\section*{Fragility index of a VFT liquid: response to changed parameters}

\subsection*{1. Question}

A model phase-change liquid of the GeTe kind has a viscosity that follows the Vogel--Fulcher--Tammann (VFT) law. Its parameters play the part of a fit to simulated viscosities. One parameter or condition is changed at a time. Does the fragility index $m$ rise, fall or stay, and by how much?

Seven changes are treated:
\begin{enumerate}
\item the strength $D$ is raised, with $T_0$ held;
\item $T_0$ is raised, with $D$ held;
\item $T_0$ is raised, with the product $DT_0$ held;
\item the prefactor $\eta_0$ is lowered by one decade, with $D$ and $T_0$ held;
\item the viscosity that defines $T_g$ is lowered by two decades;
\item $T_0$ is raised, with $\eta_0$ and the viscosity at one hot simulated temperature held;
\item $\eta_0$ is lowered by one decade, with $T_0$ and that hot viscosity held.
\end{enumerate}
In changes 1, 2, 3 and 6 the raised parameter is multiplied by $f=$ 1.1.

\subsection*{2. Conventions and model}

The VFT law is used for $T>T_0$, with positive constants $\eta_0$, $D$, $T_0$:
\begin{equation}
\eta(T)=\eta_0\exp\left[\frac{DT_0}{T-T_0}\right].
\label{vft}
\end{equation}
The glass transition temperature is defined by a fixed viscosity, $\eta(T_g)=\eta_g$ with $\eta_g>\eta_0$. Two further definitions:
\begin{equation}
m=\left.\frac{d\log_{10}\eta}{d(T_g/T)}\right|_{T=T_g},
\qquad
m_{\min}=\log_{10}\frac{\eta_g}{\eta_0}.
\label{defs}
\end{equation}

Relaxation time: let $\tau=\eta/G$ with a modulus $G$ independent of temperature. Then $\tau=\tau_0\exp[DT_0/(T-T_0)]$ with $\tau_0=\eta_0/G$, and $\tau(T_g)/\tau_0=\eta_g/\eta_0$. Both $m$ and $m_{\min}$ are therefore the same for $\tau$ as for $\eta$.

Model parameters:
\begin{itemize}
\item assumed strength $D=$ 6;
\item assumed VFT temperature $T_0=$ 400 K;
\item assumed prefactor $\eta_0=10^{-4}$ Pa s;
\item chosen criterion $\eta_g=10^{12}$ Pa s.
\end{itemize}
Hence $m_{\min}=$ 16. All numbers below belong to this model.

\subsection*{3. The result}

Step 1: locate $T_g$. Take the decimal logarithm of (\ref{vft}) at $T_g$:
\begin{equation}
m_{\min}=\frac{DT_0}{\ln(10)\,(T_g-T_0)}
\quad\Rightarrow\quad
\Delta\equiv T_g-T_0=\frac{DT_0}{\ln(10)\,m_{\min}}.
\label{gap}
\end{equation}

Step 2: take the slope. With $y=T_g/T$ one has $dT/dy=-T^2/T_g$, which equals $-T_g$ at $T=T_g$. Also
\begin{equation}
\frac{d\log_{10}\eta}{dT}=-\frac{DT_0}{\ln(10)\,(T-T_0)^2}.
\label{slope}
\end{equation}
The product of the two factors at $T_g$, simplified with (\ref{gap}), is
\begin{equation}
m=\frac{T_g\,DT_0}{\ln(10)\,\Delta^2}=m_{\min}\,\frac{T_g}{\Delta}.
\label{ratio}
\end{equation}

Step 3: eliminate the temperatures. Since $T_g/\Delta=1+T_0/\Delta$ and $T_0/\Delta=\ln(10)\,m_{\min}/D$,
\begin{equation}
m=m_{\min}+X,\qquad X=\frac{\ln(10)\,m_{\min}^2}{D}.
\label{main}
\end{equation}
The term $X$ is called the excess below. From (\ref{ratio}), $X=m_{\min}T_0/\Delta$, so that $X/m=T_0/T_g$.

Unchanged model: $\Delta=$ 65.1 K, $T_g=$ 465.1 K, $X=$ 98.2, $m=$ 114.2. The excess is the fraction 0.860 of $m$.

\subsection*{4. Tools for the prediction}

\textbf{Small changes.} The differential of (\ref{main}) is
\begin{equation}
dm=-X\,\frac{dD}{D}+\left(1+\frac{2X}{m_{\min}}\right)dm_{\min}.
\label{diffm}
\end{equation}
$T_0$ does not appear: it acts on $m$ through $D$ or $m_{\min}$, if a constraint ties it to them. A statement such as ``$T_0$ is raised'' therefore fixes no sign until the quantities held constant are named.

In the model, one decade added to $m_{\min}$ at fixed $D$ is worth 13.3 units of $m$ to first order.

\textbf{Apparent activation energy at $T_g$.} Define $E_g=k_B\,d\ln\eta/d(1/T)$ at $T_g$. Because $d(T_g/T)=T_g\,d(1/T)$ and $\ln\eta$ differs from $\log_{10}\eta$ by the factor $\ln 10$,
\begin{equation}
E_g=\ln(10)\,k_BT_g\,m.
\label{energy}
\end{equation}
The unchanged model has $E_g=$ 10.5 eV. This quantity keeps the temperature scale that $m$ divides out.

\subsection*{5. The changes one by one}

Primes mark values after the change.

\textbf{Change 1: $D\to fD$, with $T_0$, $\eta_0$, $\eta_g$ held.}

\emph{Reasoning.} A larger $D$ raises the exponent at each $T>T_0$. The liquid reaches $\eta_g$ at a higher temperature, farther from the divergence at $T_0$. The relative distance $\Delta/T_g$ grows, so $m$ falls by (\ref{ratio}). First-order size: $X(f-1)=$ 9.8.

\emph{Calculation.} The excess is inversely proportional to $D$:
\begin{equation}
m'=m_{\min}+\frac{X}{f}.
\label{c1}
\end{equation}
Result: $m'=$ 105.3, a fall of 8.9. The fall is smaller than the first-order value because $1-1/f=(f-1)/f<f-1$ for $f>1$.

\textbf{Change 2: $T_0\to fT_0$, with $D$, $\eta_0$, $\eta_g$ held.}

\emph{Reasoning.} The exponent depends on $T/T_0$ alone. Multiplying $T_0$ by $f$ stretches the temperature axis by $f$. A slope taken against $T_g/T$ does not see the stretch. Prediction: no change of $m$.

\emph{Calculation.} By (\ref{gap}), $\Delta'=f\Delta$ and $T_g'=fT_g$. Equation (\ref{ratio}) gives $m'=m=$ 114.2. By (\ref{energy}), $E_g$ is multiplied by $f$ and becomes 11.6 eV.

\emph{Consequence.} If a simulation assigns each viscosity to a temperature that is wrong by one common factor, the fitted $T_0$ and $T_g$ carry that factor, while the fitted $D$ and $m$ do not.

\textbf{Change 3: $T_0\to fT_0$, with $B=DT_0$, $\eta_0$, $\eta_g$ held.}

\emph{Reasoning.} Now $\Delta=B/[\ln(10)\,m_{\min}]$ is fixed. The VFT curve slides rigidly along $T$, and $T_g$ rises by as much as $T_0$. A longer $T_g$ over the same $\Delta$ means a larger $m$. To first order $D$ falls by the relative amount $f-1$, so the rise is $X(f-1)=$ 9.8.

\emph{Calculation.} With $D'=D/f$,
\begin{equation}
m'=m_{\min}+fX.
\label{c3}
\end{equation}
Result: $m'=$ 124.1, a rise of 9.8. Equation (\ref{c3}) is linear in $f$, so the first-order size is also the finite one.

\textbf{Change 4: $\eta_0\to\eta_0/10$, with $D$, $T_0$, $\eta_g$ held.}

\emph{Reasoning.} The viscosity drops by one decade at each temperature. The liquid must be cooled further to reach $\eta_g$, so $T_g$ moves towards $T_0$, where the curve is steeper. At the same time $m_{\min}$ gains one unit. Both factors in $m=m_{\min}T_g/\Delta$ grow, since $T_g/\Delta=1+T_0/\Delta$. First-order size: a rise of 13.3.

\emph{Calculation.} For a shift of $m_{\min}$ by $\delta$ decades,
\begin{equation}
m'-m=\delta+\frac{\ln(10)}{D}\left(2m_{\min}\delta+\delta^2\right).
\label{c4}
\end{equation}
With $\delta=1$: $m'=$ 127.9, a rise of 13.7. The part beyond first order is $\ln(10)/D=$ 0.384.

\textbf{Change 5: $\eta_g\to\eta_g/100$, with $\eta_0$, $D$, $T_0$ held.}

\emph{Reasoning.} The liquid is the same; the definition of $T_g$ is not. The lower threshold is met at a higher temperature, on a less steep part of the curve. Prediction: $m$ falls, to first order by twice the value per decade, 26.6.

\emph{Calculation.} Equation (\ref{c4}) with $\delta=-2$ gives $m'=$ 89.2, a fall of 25.0. The quadratic term is positive for either sign of $\delta$. It therefore reduces the fall here and enlarges the rise in change 4.

\emph{Consequence.} Two values of $m$ can be compared after both have been referred to the same $\eta_g$. Equation (\ref{c4}) performs the conversion for a VFT liquid.

\textbf{Change 6: $T_0\to fT_0$, with $\eta_0$, $\eta_g$ and a hot viscosity held.}

Let the fit be pinned at the simulated temperature $T_a=$ 1000 K. The number of decades between $\eta_0$ and the viscosity there is
\begin{equation}
a=\log_{10}\frac{\eta(T_a)}{\eta_0}=\frac{DT_0}{\ln(10)\,(T_a-T_0)}.
\label{anchor}
\end{equation}
The model has $a=$ 1.74.

\emph{Reasoning.} With $a$ fixed, $\log_{10}(\eta/\eta_0)=a(T_a-T_0)/(T-T_0)$. For $T_0<T<T_a$ this increases with $T_0$, since its derivative is $a(T_a-T)/(T-T_0)^2>0$. Hence $T_g$ rises. Equation (\ref{anchor}) also requires $D\propto(T_a-T_0)/T_0$, so
\begin{equation}
\frac{d\ln D}{d\ln T_0}=-\frac{T_a}{T_a-T_0}.
\label{elastic}
\end{equation}
$D$ falls faster than in change 3, where the same derivative is $-1$. Prediction: $m$ rises more than in change 3. First-order size: 16.4.

\emph{Calculation.} For $fT_0<T_a$,
\begin{equation}
m'=m_{\min}+X\,\frac{f\,(T_a-T_0)}{T_a-fT_0}.
\label{c6}
\end{equation}
Result: $D'=$ 5.09, $m'=$ 131.8, a rise of 17.5.

The factor $f$ is varied in the plot of $m'$ for changes 1, 2, 3 and 6, starting from $D=$ 6 and $T_0=$ 400 K, with $m_{\min}=$ 16 held throughout and $T_a=$ 1000 K in change 6. The three curves for a raised $T_0$ separate according to what is held: $m'$ stays level at fixed $D$, rises linearly at fixed $DT_0$, and rises fastest when the hot viscosity is held. Raising $D$ at fixed $T_0$ lowers $m'$.

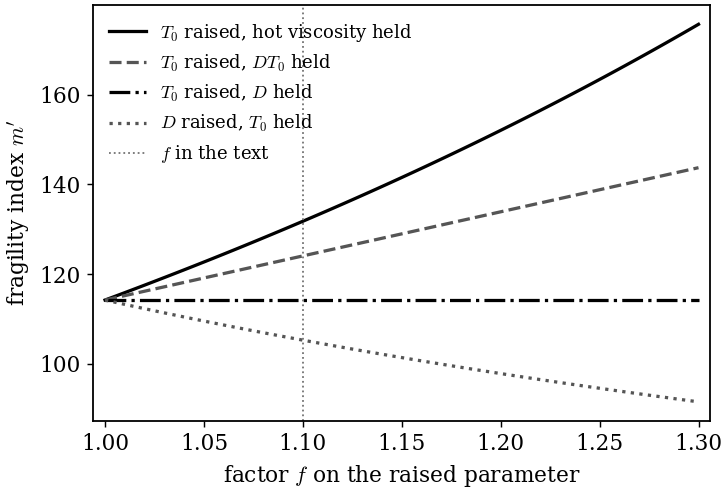

\textbf{Change 7: $\eta_0\to\eta_0/10$, with $T_0$, $\eta_g$ and the same hot viscosity held.}

\emph{Reasoning.} Two effects compete. First, $m_{\min}$ gains one unit, which raises $m$ as in change 4. Second, $a$ also gains one unit, and with $T_0$ fixed $D$ is proportional to $a$. The larger $D$ lowers $m$. To first order in one decade,
\begin{equation}
\delta m\simeq 1+\frac{2X}{m_{\min}}-\frac{X}{a}.
\label{c7lin}
\end{equation}
The last term wins if $1/a>2/m_{\min}+1/X$. In the model the left side is 0.576 and the right side 0.135. Prediction: $m$ falls, opposite to change 4. Equation (\ref{c7lin}) gives a fall of 43.3.

\emph{Calculation.} With $D'=D(a+1)/a$,
\begin{equation}
m'=m_{\min}+1+\frac{\ln(10)\,(m_{\min}+1)^2}{D}\,\frac{a}{a+1}.
\label{c7}
\end{equation}
Result: $D'=$ 9.45, $m'=$ 87.4, a fall of 26.9. The sign agrees with the reasoning. The first-order size is too large: $D$ changes by the fraction $1/a$, and the term in $1/D$ falls by the factor $a/(a+1)$ instead of $1-1/a$.

\subsection*{6. Results side by side}

Temperatures are in K, energies in eV.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $D$ & $T_0$ & $m_{\min}$ & $T_g$ & $m$ & $E_g$ \\
\hline
none & 6.00 & 400 & 16 & 465.1 & 114.2 & 10.54 \\
1 & 6.60 & 400 & 16 & 471.7 & 105.3 & 9.86 \\
2 & 6.00 & 440 & 16 & 511.7 & 114.2 & 11.60 \\
3 & 5.45 & 440 & 16 & 505.1 & 124.1 & 12.44 \\
4 & 6.00 & 400 & 17 & 461.3 & 127.9 & 11.71 \\
5 & 6.00 & 400 & 14 & 474.5 & 89.2 & 8.40 \\
6 & 5.09 & 440 & 16 & 500.8 & 131.8 & 13.10 \\
7 & 9.45 & 400 & 17 & 496.6 & 87.4 & 8.61 \\
\hline
\end{tabular}
\end{center}

Reading the table:
\begin{itemize}
\item Changes 2, 3 and 6 raise $T_0$ by the same factor. They differ in what is held, and $m$ stays, rises, and rises more.
\item Changes 4 and 7 lower $\eta_0$ by the same factor. Holding $D$ raises $m$; holding the hot viscosity lowers it.
\item $T_g$ and $m$ need not move together: both rise in change 3, while in change 1 $T_g$ rises and $m$ falls.
\end{itemize}

\subsection*{7. Two changes that cancel}

Let $\eta_0$ drop by one decade at fixed $T_0$ and $\eta_g$. Which $D'$ leaves $m$ where it was?

\emph{Reasoning.} The lower $\eta_0$ raises $m$, so $D$ must rise. By (\ref{diffm}) the relative rise is, to first order, $(1+2X/m_{\min})/X=$ 0.135.

\emph{Calculation.} Set $m_{\min}+1+\ln(10)(m_{\min}+1)^2/D'=m$. For $m>m_{\min}+1$,
\begin{equation}
D'=\frac{\ln(10)\,(m_{\min}+1)^2}{m-m_{\min}-1}.
\label{cancel}
\end{equation}
Result: $D'=$ 6.84, a relative rise of 0.141. A value of $m$ alone therefore does not fix $D$; $m_{\min}$ must be stated with it.

\subsection*{8. Arrhenius limit}

Let $D\to\infty$ with $T_g$ and $m_{\min}$ held. Equation (\ref{gap}) gives
\begin{equation}
T_0=\frac{T_g}{1+D/[\ln(10)\,m_{\min}]}\to0,
\qquad
DT_0\to\ln(10)\,m_{\min}T_g.
\label{limit}
\end{equation}
The VFT law becomes $\eta=\eta_0\exp[\ln(10)\,m_{\min}T_g/T]$, an Arrhenius law with activation energy $\ln(10)\,k_BT_g\,m_{\min}$. The excess vanishes and $m\to m_{\min}$. Since $X>0$ for finite $D$, $m_{\min}$ is the lower bound of $m$ for the VFT liquids defined in section 2.

In this limit (\ref{diffm}) reduces to $dm=dm_{\min}$: one decade in $\eta_0$ or $\eta_g$ is worth one unit of $m$. In the model it is worth 13.3 units to first order. The excess thus also sets how strongly $m$ depends on the convention for $T_g$.

\subsection*{9. Exercises with answers}

\textbf{A.} Both $\eta_0$ and $\eta_g$ are multiplied by 10, with $D$ and $T_0$ held. Predict the changes of $T_g$ and $m$.

\emph{Answer.} Their ratio is unchanged, so $m_{\min}$ is unchanged. Equations (\ref{gap}) and (\ref{main}) leave $T_g$ and $m$ as they were.

\textbf{B.} By what factor must $D$ grow, with $m_{\min}$ held, to halve $m$?

\emph{Answer.} The part $m_{\min}$ does not respond to $D$, so the excess must fall by more than half, and the factor exceeds 2. From $m_{\min}+XD/D'=m/2$,
\begin{equation}
\frac{D'}{D}=\frac{X}{m/2-m_{\min}},
\label{half}
\end{equation}
provided $m>2m_{\min}$. The model gives 2.39.